# How does the stress of a periodic misfit-dislocation array decay at the surface of a film?

I am modelling a Ge film on Si whose interface holds parallel edge misfit dislocations, with the Burgers vector in the interface plane and a spacing between 9 and 10 nm. I want the periodic part of the stress at the growth surface as a function of film thickness.

The stress of one line falls off as a power of distance, so why should the modulation due to the array fall off exponentially? Does it decrease steadily as the film thickens? And can I take the stress of an array in an infinite solid and evaluate it at the height of the surface? I would like a derivation with the signs and prefactors.

---

## Answer

For lines of Burgers vector $b$ and spacing $p$ at depth $h$, in an isotropic solid with shear modulus $G$ and Poisson ratio $\nu$, the first harmonic of the surface stress has the amplitude

$$|a_1|=\frac{4Gb}{(1-\nu)\,p}\left|1-\frac{2\pi h}{p}\right|e^{-2\pi h/p}.$$

It vanishes at $h=p/2\pi$, passes through a maximum at $h=p/\pi$, and then decays. To derive it, we write the array as a periodic slip of the film over the substrate, solve the elastic problem for each Fourier component of the slip, and add the components.

### 1. Premises and conventions

1. The solid fills $z\ge0$, with $z$ measured **downward** from a flat surface. The film occupies $0<z<h$ and the substrate $z>h$.
2. Film and substrate obey linear isotropic elasticity with the same $G$ and $\nu$, without body forces. Tensile stress is positive, and boundary conditions are applied on the undeformed planes.
3. The dislocations are straight Volterra lines (cores of zero width) parallel to $y$, at $z=h$ and $x=mp$ for all integers $m$. Nothing depends on $y$ and $u_y=0$, so the deformation is plane strain.
4. The surface is free of traction: $\sigma_{zz}=\sigma_{xz}=0$ at $z=0$.
5. The interface does not open, and it transmits traction: $u_z$, $\sigma_{zz}$ and $\sigma_{xz}$ are continuous at $z=h$. The stress tends to zero as $z\to\infty$.

By linearity, the uniform misfit stress of the coherent film can be added afterwards, which is done in section 9. Until then $\sigma_{ij}$ is the stress of the array alone.

In plane strain, Hooke's law reads

$$\begin{aligned}2G\,\partial_xu_x&=(1-\nu)\sigma_{xx}-\nu\sigma_{zz},\\ 2G\,\partial_zu_z&=(1-\nu)\sigma_{zz}-\nu\sigma_{xx},\\ G\,(\partial_zu_x+\partial_xu_z)&=\sigma_{xz},\end{aligned}\tag{1}$$

together with $\sigma_{yy}=\nu(\sigma_{xx}+\sigma_{zz})$. By premise 4, the stress at the surface is therefore fixed by one function, $\sigma_{xx}(x,0)$.

### 2. The array as a staircase of slip

Define the slip as the displacement of the film relative to the substrate,

$$\Delta(x)=u_x(x,h^-)-u_x(x,h^+),$$

where $h^-$ is the film side of the interface. A circuit around one line must fail to close by $b$ along $x$, so $\Delta$ steps by $b$ at each line and is constant between lines:

$$\frac{d\Delta}{dx}=b\sum_m\delta(x-mp).$$

We take $b>0$. The film is then stretched relative to the substrate, which is the sign that relieves a compressive misfit.

The right-hand side is even and has period $p$, so it has a cosine series with wavenumbers $k_n=2\pi n/p$. One period contains one delta function. The mean is therefore $b/p$, and each cosine coefficient is

$$\frac2p\int_{-p/2}^{p/2}b\,\delta(x)\cos k_nx\,dx=\frac{2b}{p}.$$

Integrating the series, and dropping a constant that is a rigid translation of the film, gives

$$\Delta(x)=\frac{b}{p}\,x+\sum_{n=1}^{\infty}\frac{2b}{p\,k_n}\sin k_nx.\tag{2}$$

Each term of (2) poses a separate elastic problem.

### 3. The mean term

For the term $bx/p$, leave the substrate undeformed and give the film the displacements

$$u_x=\frac bp\,x,\qquad u_z=-\frac{\nu}{1-\nu}\,\frac bp\,(z-h).$$

These produce the required slip, and $u_z$ is continuous at $z=h$. Inserting them in (1) gives $\sigma_{zz}=\sigma_{xz}=0$, so premises 4 and 5 hold. The remaining stress in the film is uniform, and hence in equilibrium:

$$\bar\sigma_{xx}=\frac{2Gb}{(1-\nu)p}=\frac S2,\qquad S\equiv\frac{4Gb}{(1-\nu)p}.\tag{3}$$

This part is independent of $h$, so thickening the film does not screen it.

### 4. The equation for one harmonic

Take one sine term of (2) and write $k$ for $k_n$. The equilibrium equations, $\partial_x\sigma_{xx}+\partial_z\sigma_{xz}=0$ and $\partial_x\sigma_{xz}+\partial_z\sigma_{zz}=0$, are satisfied by stresses derived from an Airy function $\Phi$:

$$\sigma_{xx}=\partial_z^2\Phi,\qquad\sigma_{zz}=\partial_x^2\Phi,\qquad\sigma_{xz}=-\partial_x\partial_z\Phi.$$

A slip proportional to $\sin kx$ is matched by the forms

$$\Phi=\phi(z)\cos kx,\qquad u_x=U(z)\sin kx,\qquad u_z=W(z)\cos kx.$$

With primes denoting $d/dz$, the stresses are

$$\sigma_{xx}=\phi''\cos kx,\qquad\sigma_{zz}=-k^2\phi\cos kx,\qquad\sigma_{xz}=k\phi'\sin kx.\tag{4}$$

The first line of (1) then gives $U$:

$$U=\frac{(1-\nu)\phi''+\nu k^2\phi}{2Gk}.\tag{5}$$

The third line of (1) becomes $U'-kW=k\phi'/G$. Substituting (5) and solving for $W$,

$$W=\frac{(1-\nu)\phi'''-(2-\nu)k^2\phi'}{2Gk^2}.\tag{6}$$

The second line of (1) requires $2GW'=-(1-\nu)k^2\phi-\nu\phi''$. Differentiating (6) and equating the two expressions for $W'$ gives

$$(1-\nu)\phi''''-(2-\nu)k^2\phi''=-(1-\nu)k^4\phi-\nu k^2\phi''.$$

The terms in $\phi''$ combine to $-2(1-\nu)k^2\phi''$, and the factor $1-\nu$ divides out:

$$\phi''''-2k^2\phi''+k^4\phi=0.\tag{7}$$

The characteristic roots are $\pm k$, each of them double, so the solutions are combinations of $e^{\pm kz}$ and $ze^{\pm kz}$. This is the origin of the exponential: equation (7) contains no length except $1/k$, so the wavelength along the interface sets the decay length normal to it.

### 5. Conditions at the interface and the surface

By (4), continuity of $\sigma_{zz}$ and $\sigma_{xz}$ makes $\phi$ and $\phi'$ continuous at $z=h$. By (6), continuity of $u_z$ then makes $\phi'''$ continuous as well.

The slip (2) requires $U(h^-)-U(h^+)=2b/(pk)$. In (5) the term in $\phi$ is continuous, so the whole jump falls on $\phi''$:

$$\phi''(h^-)-\phi''(h^+)=\frac{2Gk}{1-\nu}\cdot\frac{2b}{pk}=S.\tag{8}$$

Every harmonic is thus driven with the same strength $S$. The free surface and the condition at depth add

$$\phi(0)=0,\qquad\phi'(0)=0,\qquad\phi\to0\ \text{ as }z\to\infty.\tag{9}$$

These conditions determine $\phi$ uniquely. The difference of two solutions has no jump in itself or its first three derivatives, so it solves (7) on the whole half-line. Since it decays, it is a combination of $e^{-kz}$ and $ze^{-kz}$, and the two conditions at $z=0$ force both coefficients to vanish.

### 6. Solving in two steps

**Step 1: the jump.** Put $s=z-h$ and try a function that decays on both sides of the interface,

$$\phi_\infty=A\,s\,e^{-k|s|}.$$

It solves (7) on each side, and for $s\ne0$ its derivatives are

$$\begin{aligned}\phi_\infty'&=A\,(1-k|s|)\,e^{-k|s|},\\ \phi_\infty''&=-Ak\,\operatorname{sgn}(s)\,(2-k|s|)\,e^{-k|s|},\\ \phi_\infty'''&=Ak^2\,(3-k|s|)\,e^{-k|s|}.\end{aligned}$$

The function and its first and third derivatives are continuous at $s=0$. The second derivative is $2Ak$ on the film side and $-2Ak$ on the substrate side, so (8) gives

$$A=\frac{S}{4k}.$$

This is the solution for an array in an infinite solid. On the plane $z=0$, where $s=-h$, it has

$$\begin{aligned}\phi_\infty(0)&=-Ah\,e^{-kh},\\ \phi_\infty'(0)&=A\,(1-kh)\,e^{-kh},\\ \phi_\infty''(0)&=\tfrac{1}{4}S\,(2-kh)\,e^{-kh}.\end{aligned}\tag{10}$$

The first two lines represent tractions on that plane, which a free surface cannot carry.

**Step 2: the surface.** Add a solution of (7) that is smooth at the interface and decays with depth,

$$\phi_s=(C+Dz)\,e^{-kz}.$$

It leaves the jump conditions intact. Since $\phi_s(0)=C$ and $\phi_s'(0)=D-kC$, the conditions (9) on $\phi=\phi_\infty+\phi_s$ become

$$C=Ah\,e^{-kh},\qquad D-kC=-A\,(1-kh)\,e^{-kh}.$$

Hence $D=A(2kh-1)e^{-kh}$. The contribution of $\phi_s$ to the surface stress is

$$\phi_s''(0)=k^2C-2kD=\tfrac{1}{4}S\,(2-3kh)\,e^{-kh}.\tag{11}$$

Adding (11) to the last line of (10) gives

$$\phi''(0)=S\,(1-kh)\,e^{-kh}.\tag{12}$$

### 7. The result

At any $z\ne h$, the $n$th harmonic is bounded by a polynomial in $n$ times $e^{-k_n|z-h|}$. The series therefore converges there and may be differentiated term by term. With the reduced thickness $q=2\pi h/p$, equations (3), (4) and (12) give

$$\sigma_{xx}(x,0)=\frac S2+\sum_{n=1}^\infty a_n\cos\frac{2\pi nx}{p},\qquad a_n=S\,(1-nq)\,e^{-nq}.\tag{13}$$

In particular, for any $h>0$ and $p>0$ under premises 1 to 5,

$$\boxed{\,a_1=\frac{4Gb}{(1-\nu)\,p}\left(1-\frac{2\pi h}{p}\right)e^{-2\pi h/p}\,}\tag{14}$$

and its magnitude is the amplitude stated at the start.

**Dependence on thickness.** The derivative is $da_1/dq=S(q-2)e^{-q}$, which divides the thickness into three ranges.

- For $h<p/2\pi$, $a_1$ is positive, so the first harmonic is tensile above the lines. It falls from $S$ and reaches zero at $h=p/2\pi$, a thickness independent of $G$, $\nu$ and $b$.
- For $p/2\pi<h<p/\pi$, $a_1$ is negative, so the first harmonic is compressive above the lines and tensile midway between them. Its magnitude *grows* with thickness, up to $Se^{-2}$ at $h=p/\pi$.
- For $h>p/\pi$, $a_1$ stays negative and its magnitude decreases steadily. The logarithmic slope is $d\ln|a_1|/dq=-(q-2)/(q-1)$, so the decay length in $h$ tends to $p/2\pi$.

**Comparison with the infinite solid.** By (10), leaving out the free surface would give $\tfrac{1}{4}S(2-q)e^{-q}$ in place of (14). That expression has the wrong sign for $1<q<2$ and puts the zero at $q=2$. The ratio of (14) to it is $4(q-1)/(q-2)$, which tends to 4 for thick films.

The reduced thickness $q$ is varied in the figure, which shows $a_1$ and $a_2$ from (13) together with the infinite-solid first harmonic, all in units of $S$, so that the curves hold for any $G$, $\nu$, $b$ and $p$. With the free surface, $a_1$ changes sign at $q=1$ and reaches its minimum of $-Se^{-2}$ at $q=2$, just where the infinite-solid expression vanishes. The second harmonic follows the same curve at half the thickness and so dies out sooner.

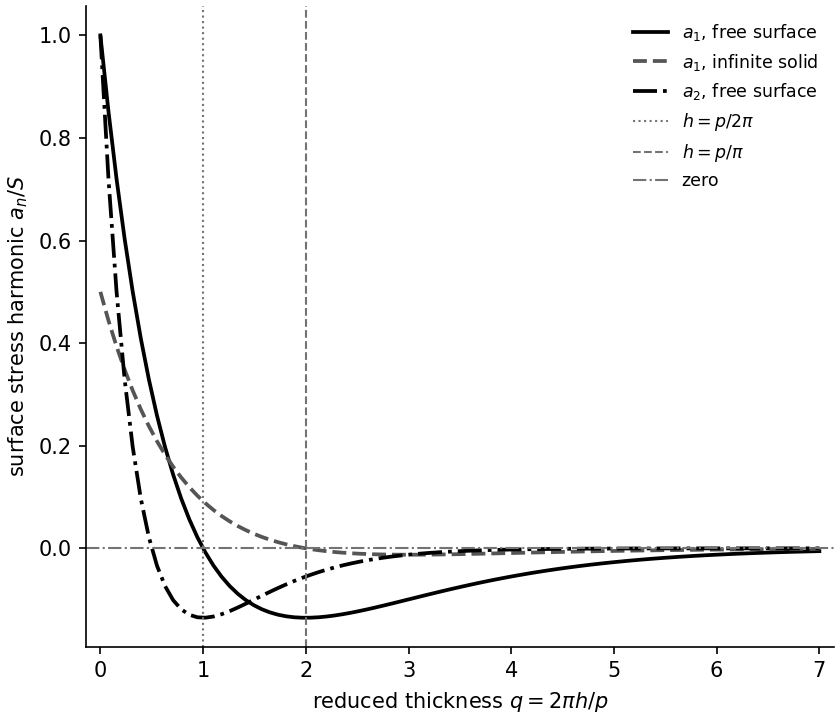

**The higher harmonics.** For $q\ge1/2$, every $a_n$ with $n\ge2$ is negative or zero. Their sum is then largest in magnitude at $x=0$, where all the cosines equal 1. With $r=e^{-q}$, the geometric series and its derivative give

$$\sum_{n\ge2}r^n=\frac{r^2}{1-r},\qquad\sum_{n\ge2}n\,r^n=\frac{r^2(2-r)}{(1-r)^2},$$

and therefore

$$\Big|\sum_{n\ge2}a_n\cos k_nx\Big|\le B=S\,r^2\,\frac{q(2-r)-(1-r)}{(1-r)^2}.\tag{15}$$

For large $q$, the ratio $B/|a_1|$ behaves as $2e^{-q}$, so the modulation tends to a single cosine. At $q=1$ the first harmonic is absent but the others remain. The leading one is $a_2=-Se^{-2}$, with period $p/2$, and the stress above a line lies below the mean by $B=S/(e-1)^2$.

**The surface height.** The third derivatives at the surface are $\phi_\infty'''(0)=Ak^2(3-kh)e^{-kh}$ and $\phi_s'''(0)=Ak^2(5kh-3)e^{-kh}$. Their sum is $Sk^2h\,e^{-kh}$. Inserting it in (6), with $\phi'(0)=0$, gives for the first harmonic

$$W_1(0)=\frac{2bh}{p}\,e^{-q}=\frac b\pi\,q\,e^{-q}.\tag{16}$$

Because $z$ points downward, this describes a trough above each line. Its amplitude is greatest at $q=1$, where it equals $b/(\pi e)$. The first harmonic of the height thus peaks at the thickness where that of the stress vanishes.

### 8. How the power law of one line fits in

Put $\theta=2\pi x/p$. Summing the geometric series in $e^{-q+i\theta}$ and taking the real part gives

$$P(q,\theta)\equiv1+2\sum_{n\ge1}e^{-nq}\cos n\theta=\frac{\sinh q}{\cosh q-\cos\theta}.$$

The operator $q\,\partial_q$ multiplies the $n$th term by $-nq$, so (13) equals $\tfrac{1}{2}S(P+q\,\partial_qP)$. Carrying out the derivative,

$$\sigma_{xx}(x,0)=\frac S2\left[\frac{\sinh q}{\cosh q-\cos\theta}+\frac{q\,(1-\cosh q\cos\theta)}{(\cosh q-\cos\theta)^2}\right].\tag{17}$$

To isolate one line, let $p\to\infty$ at fixed $x$ and $h$. To leading order, $\sinh q\to q$, $\cosh q-\cos\theta\to(q^2+\theta^2)/2$ and $1-\cosh q\cos\theta\to(\theta^2-q^2)/2$. The bracket becomes $4q\theta^2/(q^2+\theta^2)^2$, which gives

$$\sigma_{\rm line}(x)=\frac{4Gb}{\pi(1-\nu)}\,\frac{h\,x^2}{(x^2+h^2)^2}.\tag{18}$$

This profile is zero directly above the line and has two peaks, at $x=\pm h$, of height $Gb/[\pi(1-\nu)h]$. Its area is $2Gb/(1-\nu)$ at any depth. Burying the line deeper lowers the peaks as $1/h$ and spreads the same area over a greater width. In the array, that area divided by $p$ is the mean stress (3).

The array is a sum of such profiles shifted by multiples of $p$, so its cosine coefficients are

$$a_n=\frac2p\int_{-\infty}^{\infty}\sigma_{\rm line}(x)\cos k_nx\,dx.$$

Writing the cosine as the real part of $e^{ik_nx}$ and closing the contour around the double pole at $x=ih$ returns $S(1-k_nh)e^{-k_nh}$, as in (13). The power law and the exponential thus describe the same field: for $h\gg p$ each profile extends over many periods, and the contributions from positive and negative lobes of the cosine cancel up to an exponentially small remainder.

### 9. Adding the misfit and a crossed array

Let the unstrained film be larger than the substrate by a fraction $f$ in both in-plane directions. The coherent film then has the elastic strains $\varepsilon_{xx}=\varepsilon_{yy}=-f$ with $\sigma_{zz}=0$, for which Hooke's law gives the uniform biaxial stress $-2G(1+\nu)f/(1-\nu)$.

Add also a second array, with the same $b$, $p$ and $h$, whose lines run along $x$. It contributes (13) to $\sigma_{yy}$, with $y$ in place of $x$, and $\nu$ times that to $\sigma_{xx}$. The total surface stress is

$$\sigma_{xx}^{\rm tot}=\frac{2G(1+\nu)}{1-\nu}\left(\frac bp-f\right)+\sum_{n\ge1}a_n\,(\cos k_nx+\nu\cos k_ny).\tag{19}$$

The mean vanishes when $p=b/f$. The coefficients $a_n$ do not contain $f$, so a film that is fully relaxed on average keeps the modulation (13).

### 10. Numerical illustration: a model of Ge on Si

Take a spacing $p$ = 9.5 nm and an assumed Burgers vector $b$ = 0.40 nm. By (19), a crossed network with these values relieves a misfit of $b/p$ = 4.21 %.

The compiled elastic constants of Ge (Råsander 2015) are $C_{11}$ = 129 GPa, $C_{12}$ = 48 GPa and $C_{44}$ = 67 GPa. We define the isotropic solid of premise 2 by their Voigt average:

$$G=\frac{1}{5}\,(C_{11}-C_{12})+\frac{3}{5}\,C_{44},\qquad\nu=\frac{C_{11}+2C_{12}-2G}{2(C_{11}+2C_{12}+G)}.$$

This gives $G$ = 56.4 GPa and $\nu$ = 0.199, which the model assigns to the substrate as well as to the film. The numbers below belong to this homogeneous model with its assumed $b$.

The stress scale (3) is $S$ = 11.9 GPa, and (13) gives the following harmonics.

| $h$ (nm) | $q$ | $a_1$ (MPa) | $a_2$ (MPa) |
|---|---|---|---|
| 1 | 0.661 | 2070 | −1020 |
| 1.51 | 1 | 0 | −1610 |
| 3.02 | 2 | −1610 | −652 |
| 5 | 3.31 | −1000 | −89.4 |
| 10 | 6.61 | −89.4 | −0.261 |
| 15 | 9.92 | −5.20 | −5.40 × 10⁻⁴ |

The first harmonic vanishes at $h$ = 1.51 nm. At that thickness the higher harmonics still put the stress above a line 4.02 GPa below the mean, and the height amplitude (16) has its maximum of 0.0468 nm.

The magnitude of $a_1$ then recovers to 1.61 GPa at $h$ = 3.02 nm before it decays. By (15), the higher harmonics together amount to at most 9.46 % of $|a_1|$ at 5 nm, and at most 0.293 % at 10 nm.

To bring $|a_1|$ down to a chosen level $\sigma_*$ = 10 MPa and keep it below that level, solve $(q-1)e^{-q}=\sigma_*/S$ on the decreasing branch $q>2$. The root is $q$ = 9.18, so the film must be thicker than 13.9 nm, or 1.46 dislocation spacings.

Finally, hold $h$ at 10 nm and vary the spacing across the range in the question. The amplitude is 69.6 MPa for $p$ = 9 nm and 111 MPa for $p$ = 10 nm. The sparser array has the smaller prefactor $S$, yet its longer decay length makes its first harmonic at the surface larger by a factor of 1.60.